Which terms are allowed for two equivalent particles, and how does this work for jj-coupled 6p² in lead?

Question

I am trying to list the levels of the 6p² configuration of neutral Pb in jj coupling. Adding two angular momenta j = 3/2 gives J = 0, 1, 2, 3, but I am told to keep J = 0 and 2 and discard the others. I can see why J = 3 goes: its state with M = 3 would need both electrons in m = 3/2. But J = 1, M = 1 can be built from m = 3/2 and m = −1/2, which are different states, so why does the Pauli principle forbid it? And why is J = 1 allowed when one electron has j = 1/2 and the other j = 3/2?

In LS coupling the rule is "L + S even" instead. Can both rules be derived from the commutation relations, with a proof that no state is lost or counted twice? And how do the two lists turn into one set of energy levels?

Answer

Both rules come from comparing two signs. Interchanging two creation operators gives a sign fixed by the statistics. Interchanging two equal angular momenta in a Clebsch–Gordan coefficient gives a sign fixed by the total angular momentum. If the signs disagree, the coupled state is the zero vector; if they agree, it exists and occurs once.

1. Premises and conventions

(a) Angular momenta are in units of ħ. A j shell is a set of 2j + 1 orthonormal one-particle states |m⟩, m = −j, …, j, that form one multiplet, with all other quantum numbers fixed. An l shell of electrons consists of the 2(2l + 1) states with a common radial function, orbital angular momentum l and spin 1/2. Two particles are called equivalent when they occupy the same shell. The phases are those of Condon and Shortley:

j₊|m⟩ = N(m)|m + 1⟩,  N(m) = √[j(j + 1) − m(m + 1)].   (1)

Thus N(m) is positive for −j ≤ m ≤ j − 1, and N(j) = 0.

(b) I use the Clebsch–Gordan theorem: the product of two multiplets j₁ and j₂ contains each J = |j₁ − j₂|, …, j₁ + j₂ once. The coupled states are

|J,M⟩ = Σ C(m,m′;J,M) |m⟩|m′⟩,   (2)

summed over m and m′. The coefficients vanish unless m + m′ = M. They are chosen real, and they form an orthogonal matrix with rows (m,m′) and columns (J,M).

(c) Let η = +1 for bosons and η = −1 for fermions. For orthonormal one-particle states α, β and the vacuum |0⟩,

a†(α)a†(β) = η a†(β)a†(α),
a(α)a†(β) = δ(α,β) + η a†(β)a(α),
a(α)|0⟩ = 0.   (3)

The two-particle space is spanned by the vectors a†(α)a†(β)|0⟩. For fermions j is half-integer, and for spinless bosons j = l is an integer.

(d) Each component of the total angular momentum is the one-body operator J = Σ ⟨α|j|β⟩ a†(α)a(β). For either value of η, (3) gives

[J, a†(β)] = Σ a†(α) ⟨α|j|β⟩,

summed over α. Since J also annihilates the vacuum, it acts on a†(α)a†(β)|0⟩ as j₁ + j₂ acts on the product |α⟩|β⟩. Pairs of creation operators can therefore be coupled with the coefficients of (2). The same argument applies to L and S separately.

2. The exchange symmetry of the coefficients

This step does not involve statistics. Take j₁ = j₂ = j, and define the exchange operator X on the product space by X|m⟩|m′⟩ = |m′⟩|m⟩. It obeys X² = 1 and commutes with j₁ + j₂.

The vector X|J,J⟩ therefore has the same J and M as |J,J⟩. Since each J occurs once, X|J,J⟩ = p|J,J⟩, and X² = 1 gives p = ±1. The lowering operator also commutes with X, so the same p holds for every M of the multiplet. It remains to find p from the top state,

|J,J⟩ = Σ c(m) |m⟩|J − m⟩,  m = J − j, …, j.

The range of m follows from requiring both projections to lie between −j and j. The total raising operator annihilates this state. By (1), the product |m + 1⟩|J − m⟩ is reached in two ways: by raising the first factor of |m⟩|J − m⟩, or by raising the second factor of |m + 1⟩|J − m − 1⟩. Its coefficient must vanish, so

c(m) N(m) + c(m + 1) N(J − m − 1) = 0,  m = J − j, …, j − 1.   (4)

Both factors N are positive in this range. If one c(m) were zero, all would be zero, so none is, and neighbouring coefficients have opposite signs. There are 2j − J steps from m = J − j to m = j, so the ratio c(j)/c(J − j) has the sign (−1)^(2j − J).

Now compare the coefficients of |J − j⟩|j⟩ on the two sides of X|J,J⟩ = p|J,J⟩. This gives c(j) = p c(J − j), and hence p = (−1)^(2j − J). Written out for any M,

C(m′,m;J,M) = (−1)^(2j − J) C(m,m′;J,M).   (5)

The multiplet with J = 2j is symmetric, and the symmetry alternates with each unit step down in J.

3. The pair operator

For two particles in one j shell, define

A†(J,M) = Σ C(m,m′;J,M) a†(m)a†(m′).   (6)

Rename the summation indices m ↔ m′, restore the order of the operators with (3), and restore the order in the coefficient with (5). The result is

A†(J,M) = η (−1)^(2j − J) A†(J,M).   (7)

If the prefactor is −1, the operator is zero. To show that the remaining operators do create states, we need their norm. Moving the annihilation operators to the right with (3) gives

⟨0|a(β′)a(α′) a†(α)a†(β)|0⟩ = δ(α,α′)δ(β,β′) + η δ(α,β′)δ(β,α′).   (8)

Insert (6) and its adjoint. The first, direct term of (8) produces the sum of C(m,m′;J′,M′) C(m,m′;J,M), which is δ(J,J′)δ(M,M′) by orthogonality. The second, exchange term produces the same sum with m and m′ interchanged in one coefficient, which by (5) supplies the factor (−1)^(2j − J). Therefore

⟨0|A(J′,M′) A†(J,M)|0⟩ = [1 + η(−1)^(2j − J)] δ(J,J′) δ(M,M′).   (9)

The squared norm is 0 or 2. The vectors A†(J,M)|0⟩/√2 with

η (−1)^(2j − J) = +1   (10)

are thus orthonormal, so no state is counted twice.

They are also complete. Because the matrix of coefficients is orthogonal, (6) can be inverted:

a†(m)a†(m′) = Σ C(m,m′;J,M) A†(J,M),   (11)

now summed over J and M. Every two-particle state of the shell is a combination of the nonzero pair states, so none is lost.

4. Two fermions in one j shell

Here η = −1 and 2j is odd, so η(−1)^(2j − J) = (−1)^J. Condition (10) says that J is even. The largest even number not exceeding 2j is 2j − 1, so the allowed values are

J = 0, 2, …, 2j − 1.   (12)

To count the states, put J = 2k with k = 0, …, n − 1 and n = j + 1/2. Each multiplet has 2J + 1 = 4k + 1 members, and

Σ (4k + 1) = 2n(n − 1) + n = n(2n − 1) = j(2j + 1).   (13)

This equals (2j + 1)(2j)/2, the number of ways to choose two different values of m.

Your case is j = 3/2 with J = M = 1. Here N(−1/2) = 2 and N(1/2) = √3, so (4) gives c(3/2) : c(1/2) : c(−1/2) = √3 : −2 : √3. After normalisation,

A†(1,1) = [√3 a†(3/2)a†(−1/2) − 2 a†(1/2)a†(1/2) + √3 a†(−1/2)a†(3/2)]/√10.

The middle term vanishes because it occupies one state twice. The outer terms cancel because they have equal coefficients and opposite operator order. The state a†(3/2)a†(−1/2)|0⟩ that you had in mind does exist, but by (11) and (12) it is the M = 1 member of the J = 2 multiplet. It is the single two-fermion state with M = 1, so nothing is left to build J = 1 or J = 3 from.

5. Two spinless bosons in one shell

Here η = +1 and j = l is an integer, so η(−1)^(2l − L) = (−1)^L. The allowed values are L = 0, 2, …, 2l. With L = 2k and k = 0, …, l, the number of states is

Σ (4k + 1) = 2l(l + 1) + (l + 1) = (l + 1)(2l + 1).   (14)

This equals the l(2l + 1) pairs of different m values plus the 2l + 1 doubly occupied states.

6. Two electrons in one l shell

The one-particle states now carry an orbital projection m and a spin projection σ. Couple the two orbital momenta to L, M with coefficients Cˡ, and the two spins to S, μ with coefficients Cˢ:

A†(L,M;S,μ) = Σ Cˡ(m,m′;L,M) Cˢ(σ,σ′;S,μ) a†(m,σ)a†(m′,σ′).

Renaming (m,σ) ↔ (m′,σ′) now produces three signs: −1 from the operators, (−1)^(2l − L) from the orbital coefficient and (−1)^(1 − S) from the spin coefficient. Since 2l is even and L and S are integers, their product is (−1)^(L + S).

The products CˡCˢ again form an orthogonal matrix, so the steps leading to (9) and (11) carry over. The squared norm is 1 + (−1)^(L + S), and a complete orthonormal set is formed by the terms with

L + S even.   (15)

These are the singlets (S = 0) with L = 0, 2, …, 2l and the triplets (S = 1) with L = 1, 3, …, 2l − 1. The singlets contain (l + 1)(2l + 1) states, by the sum (14). For the triplets put L = 2k + 1 with k = 0, …, l − 1; they contain

3 Σ (4k + 3) = 3[2l(l − 1) + 3l] = 3l(2l + 1)

states. The total is

(l + 1)(2l + 1) + 3l(2l + 1) = (2l + 1)(4l + 1).   (16)

This equals (4l + 2)(4l + 1)/2, the number of ways to choose two different spin orbitals. With 2S + 1 as a superscript and the letters S, P, D, F, G, H, I for L = 0, …, 6, the lists are:

s²: ¹S, with 1 state.
p²: ¹S, ³P, ¹D, with 15 states.
d²: ¹S, ³P, ¹D, ³F, ¹G, with 45 states.
f²: ¹S, ³P, ¹D, ³F, ¹G, ³H, ¹I, with 91 states.

No Hamiltonian has been used, so (12) to (16) hold for any interaction, given premises (a) to (d).

7. The same shell in jj coupling

For l ≥ 1, coupling each electron's l and s first splits the l shell into two j shells, j = l − 1/2 and j = l + 1/2. This is an orthogonal change of one-particle basis, so the new operators a†(j,m) also obey (3).

If both electrons have the same j, rule (12) applies. If they have different j, the pair operator is

B†(J,M) = Σ C(m,m′;J,M) a†(l − 1/2, m) a†(l + 1/2, m′).

Its two operators create states of different shells, so the exchange term of (8) is zero. The squared norm is then 1 for every J = 1, …, 2l, odd or even. This is why J = 1 survives for j = 1/2 combined with j = 3/2: those electrons are not equivalent in the sense of a j shell.

The lower j shell holds l(2l − 1) pair states by (13), the upper one holds (l + 1)(2l + 1), and there are 2l(2l + 2) mixed states. The sum is 8l² + 6l + 1 = (2l + 1)(4l + 1), in agreement with (16). For 6p² the list is:

(1/2)²: J = 0, with 1 state.
(1/2,3/2): J = 1 and 2, with 3 + 5 states.
(3/2)²: J = 0 and 2, with 1 + 5 states.

Coupling L and S to J in the LS list gives ¹S₀, ³P₀, ³P₁, ³P₂ and ¹D₂. Both lists contain J = 0 twice, J = 1 once and J = 2 twice. They are two orthonormal bases of the same 15-dimensional space.

8. From the lists to energy levels

Take as a model of 6p² two electrons with a common radial function and l = 1 outside an inert spherical core, and restrict the Hamiltonian to these 15 states. Apart from a constant, let it be

H = ζW + V,  W = l₁·s₁ + l₂·s₂,  V = e²/(4πε₀r₁₂),

with a spin–orbit constant ζ > 0. Here a†(α)a†(β)|0⟩ is identified with the wave function (|α⟩|β⟩ − |β⟩|α⟩)/√2, which turns each normalised LS state A†(L,M;S,μ)|0⟩/√2 into the coupled product state with the same quantum numbers, since that state is antisymmetric for L + S even. H commutes with the total angular momentum, so it separates into a 2 × 2 block for J = 0, a single entry for J = 1 and a 2 × 2 block for J = 2.

The spin–orbit term is diagonal in the jj basis. From l·s = [j(j + 1) − 2 − 3/4]/2, one electron contributes −1 for j = 1/2 and +1/2 for j = 3/2. Hence W = −2 for (1/2)², W = −1/2 for (1/2,3/2) and W = 1 for (3/2)².

The repulsion is diagonal in the LS basis, since it does not act on spin and is rotationally invariant. Expand 1/r₁₂ in Legendre polynomials of cos γ, where γ is the angle between the two position vectors. Between p orbitals, parity and the triangle rule leave the orders k = 0 and 2:

V = F⁽⁰⁾ + F⁽²⁾ P₂(cos γ),  P₂(x) = (3x² − 1)/2.

The Slater integral F⁽ᵏ⁾ is the radial average of (e²/4πε₀) rᵏ/Rᵏ⁺¹, with r the smaller and R the larger of the two radii. Let f(L) be the value of P₂(cos γ) in the orbital multiplet L. The integrals below run from x = −1 to 1.

For L = 2, use the state with both electrons in Y₁₁. In the addition theorem for P₂(cos γ), the terms that depend on the azimuths average to zero, leaving P₂(cos θ₁)P₂(cos θ₂). Each factor averages to (3/4)∫(1 − x²)P₂(x) dx = −1/5, so f(2) = 1/25.

For L = 0, the invariant combination Σ Y₁ₘ(1)Y₁ₘ*(2) is proportional to cos γ. The normalised distribution of x = cos γ is therefore 3x²/2, and f(0) = (3/2)∫x²P₂(x) dx = 2/5.

For L = 1, take the trace over all nine orbital product states. Since Σ|Y₁ₘ|² is isotropic, the trace is proportional to the angular average of P₂, which is zero. Thus f(0) + 3f(1) + 5f(2) = 0, giving f(1) = −1/5.

Put κ = F⁽²⁾/25 and absorb F⁽⁰⁾ into the zero of energy. Then

V(³P) = −5κ,  V(¹D) = κ,  V(¹S) = 10κ.   (17)

To connect the two bases, write

W = (1/2) L·S + (1/2)(l₁ − l₂)·(s₁ − s₂).

The second part changes sign when the spins are exchanged, so its expectation value vanishes in a state of definite S. In the ³P states, where L = S = 1, this leaves ⟨W⟩ = [J(J + 1) − 4]/4, which is −1 for J = 0 and 1/2 for J = 2.

If t is the weight of (1/2)² in ³P₀, then −2t + (1 − t) = −1, so t = 2/3. If t′ is the weight of (1/2,3/2) in ³P₂, then −t′/2 + (1 − t′) = 1/2, so t′ = 1/3. Orthogonality fixes the singlets. Choosing the free overall phase of each multiplet, we have

|³P₀⟩ = √(2/3) |(1/2)², 0⟩ + √(1/3) |(3/2)², 0⟩,
|¹S₀⟩ = √(1/3) |(1/2)², 0⟩ − √(2/3) |(3/2)², 0⟩,
|³P₂⟩ = √(1/3) |(1/2,3/2), 2⟩ + √(2/3) |(3/2)², 2⟩,
|¹D₂⟩ = √(2/3) |(1/2,3/2), 2⟩ − √(1/3) |(3/2)², 2⟩.   (18)

Because J = 1 occurs once, ³P₁ and the J = 1 level of (1/2,3/2) are the same multiplet for all ζ and κ.

Transform (17) to the jj basis with (18). For J = 0 the first diagonal element of V is (2/3)(−5κ) + (1/3)(10κ) = 0, the second is (1/3)(−5κ) + (2/3)(10κ) = 5κ, and the off-diagonal element is (√2/3)(−5κ − 10κ) = −5√2 κ. For J = 2 the same steps give −κ, −3κ and −2√2 κ. Add ζW, and take the (3/2)² state as the second basis state in each block:

J = 0:  H₁₁ = −2ζ,  H₂₂ = ζ + 5κ,  H₁₂ = −5√2 κ.
J = 1:  E = −ζ/2 − 5κ.
J = 2:  H₁₁ = −ζ/2 − κ,  H₂₂ = ζ − 3κ,  H₁₂ = −2√2 κ.   (19)

The diagonal entries are the energies of pure jj coupling, that is, to first order in κ. With Δ = (H₂₂ − H₁₁)/2, the eigenvalues of a block are (H₁₁ + H₂₂)/2 ± √(Δ² + H₁₂²), so

J = 0:  E = −ζ/2 + 5κ/2 ± √[(3ζ + 5κ)²/4 + 50κ²],
J = 2:  E = ζ/4 − 2κ ± √[(3ζ/4 − κ)² + 8κ²].   (20)

The eigenvectors are the basis states rotated by an angle φ with cos 2φ = Δ/√(Δ² + H₁₂²). The lower level therefore contains the first basis state, and the upper level the second, with the weight

w = cos²φ = [1 + Δ/√(Δ² + H₁₂²)]/2.   (21)

9. Numerical illustration for 6p²

For this model of the 6p² shell of Pb, take the assumed round values ζ = 0.9 eV and κ = 0.1 eV. The numbers that follow belong to the model and are not measured levels of lead. Each line gives the jj label, the pure jj energy from (19), the eigenvalue from (19) or (20), and the weight of the labelled state.

(1/2)², J = 0: pure jj -1.80 eV, eigenvalue -1.95 eV, weight 0.957.
(1/2,3/2), J = 1: pure jj -0.95 eV, eigenvalue -0.95 eV, weight 1.
(1/2,3/2), J = 2: pure jj -0.55 eV, eigenvalue -0.62 eV, weight 0.949.
(3/2)², J = 2: pure jj 0.60 eV, eigenvalue 0.67 eV, weight 0.949.
(3/2)², J = 0: pure jj 1.40 eV, eigenvalue 1.55 eV, weight 0.957.

The mean of the eigenvalues, weighted with the degeneracies 1, 3, 5, 5, 1, is -0.20 eV. The counting rules give the same value without any diagonalisation: the trace of W over the jj list is −2 + 8(−1/2) + 6 = 0, and the trace of V over the LS list is 9(−5κ) + 5κ + 10κ, so the mean over 15 states is −2κ.

Each level of the model has more than nine tenths of its weight in one jj state. The ground level is the J = 0 level labelled (1/2)². Above it lie J = 1 at 1.00 eV and J = 2 at 1.33 eV, from the two different j shells. The equivalent pair (3/2)² supplies the last two levels, J = 2 at 2.62 eV and J = 0 at 3.50 eV, which together hold its j(2j + 1) = 6 states.

The three LS terms turn into the five jj levels, without any crossing, as the spin–orbit constant grows. The curves are the eigenvalues from (19) and (20) against ζ at fixed κ = 0.1 eV, and the vertical line marks the value ζ = 0.9 eV assumed above. At ζ = 0 they start from the ³P, ¹D and ¹S energies of (17), and for ζ ≫ κ their slopes are the values of W in the jj list: −2 for (1/2)², −1/2 for (1/2,3/2) and 1 for (3/2)².

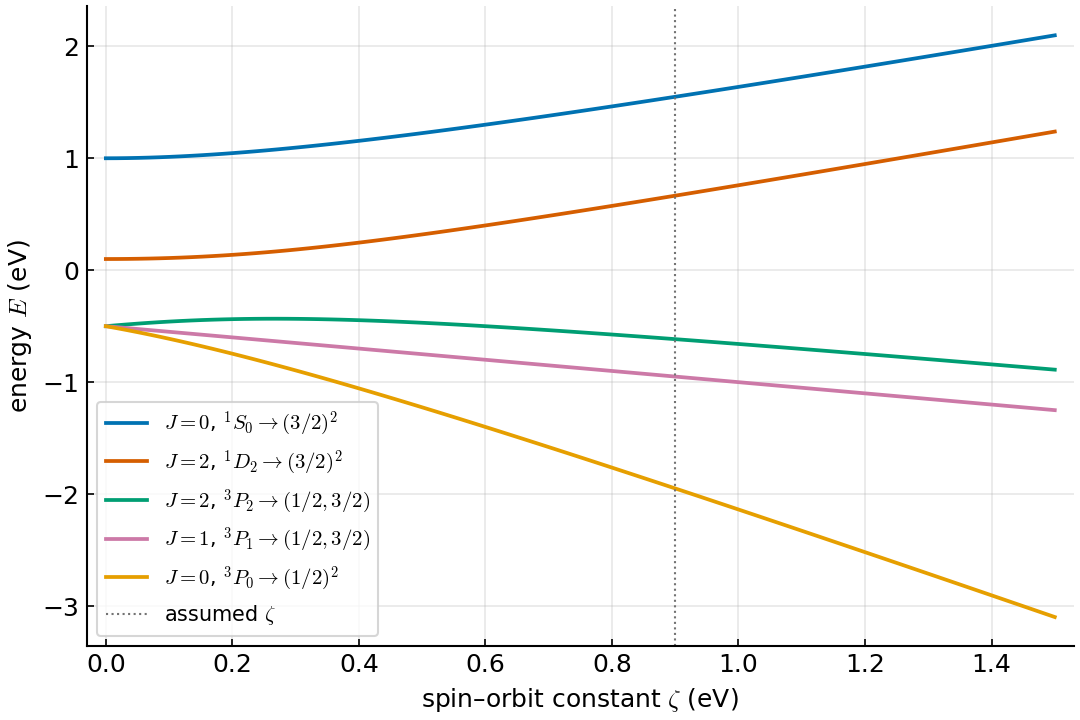

